# Isotope exchange with hot H atoms: a cross section that is no target area

**Task.** H atoms remove D from a model Ni(100) surface with an assumed site density $N$ = 16 nm$^{-2}$. At steady total coverage, the D coverage falls as $e^{-\sigma_x\phi}$, where $\phi$ is the fluence (incident H atoms per area). A made-up reading gives $\sigma_x$ = 0.04 nm². Find the initial cross section $\sigma_0$ for removing traces of D from an otherwise empty surface.

**Premises**

- Every incident H atom becomes a hot atom that moves from site to site. Each visited site is occupied with probability $q$, the total coverage (H plus D), independently of earlier visits.
- On an empty site the hot atom sticks with probability $a$. On an occupied site it abstracts the adatom with probability $b$, and both leave as a molecule. Otherwise it moves on. Here $0<a,b\le 1$.
- Adsorbed H and D react alike, and no other process changes the coverage.

## Wrong attempt (do not use)

1. The D coverage obeys $dq_D/d\phi=-\sigma_x q_D$.
2. So $\sigma_x$ is the Eley–Rideal target area of one adatom, the area that an incident atom must strike directly, and it is the same at every total coverage.
3. Hence $\sigma_0=\sigma_x$ = 0.04 nm². **Wrong.**

## Symptom

With a fixed target area, an incident atom abstracts with probability $Nq\sigma_x$. At $q=1$ this is 0.640. But a full surface has no empty site to stick to, so every hot atom must end by abstraction, with probability 1. A fraction 0.360 of the atoms has no fate.

## Faulty line

Line 2. Line 1 defines a decay constant at one total coverage. It doesn't show that the constant is an area belonging to each adatom.

## Mended derivation

A visit ends the hot atom's path with probability $w=a(1-q)+bq$. Summing over visits gives the abstraction probability

$$P_r=bq\sum_{n=0}^{\infty}(1-w)^n=\frac{bq}{a(1-q)+bq}.$$

The sticking probability is $P_s=a(1-q)/w$. An abstraction takes a D atom with probability $q_D/q$, so

$$N\frac{dq_D}{d\phi}=-P_r\frac{q_D}{q},\qquad \sigma(q)=\frac{P_r}{Nq}=\frac{b}{N[a(1-q)+bq]}.$$

The total coverage is steady when $P_s=P_r$. Since $P_s+P_r=1$, both equal $1/2$, and

$$q=\frac{a}{a+b},\qquad \sigma_x=\frac{1}{2Nq}=\frac{a+b}{2aN}.$$

At constant $q$ the decay is exponential, with this cross section. On the nearly empty surface, $q\to0$ gives

$$\sigma_0=\frac{b}{aN}=2\sigma_x-\frac1N.$$

## Size of the error

The reading implies $b/a=2N\sigma_x-1$ = 0.280 and a steady coverage of 0.781. The mended answer is

**$\sigma_0$ = 0.0175 nm².**

The wrong answer is too large by a factor of 2.29. These values belong to the model, since they rest on the assumed $N$.

The cross section $\sigma(q)$ for removing D is plotted against the total coverage $q$, with $N$ = 16 nm$^{-2}$ and $b/a$ = 0.280 held fixed. It rises from $\sigma_0$ on the nearly empty surface to 0.0625 nm² on the full one, and it meets the constant $\sigma_x$ of the wrong attempt only at the steady coverage.

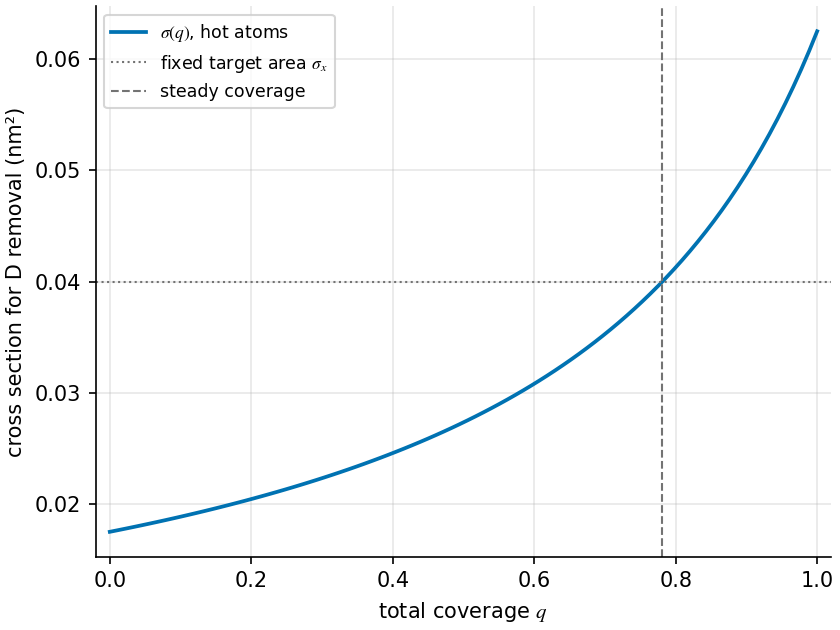

The limit $b\to0$ at fixed $a$ separates the two readings most sharply: $\sigma_0$ tends to zero, while $\sigma_x$ tends to $1/(2N)$. The steady coverage then rises towards 1, until abstraction again ends half of the hot atoms' paths. Thus $\sigma_x$ measures that half shared among $Nq$ adatoms per area, not the size of an adatom.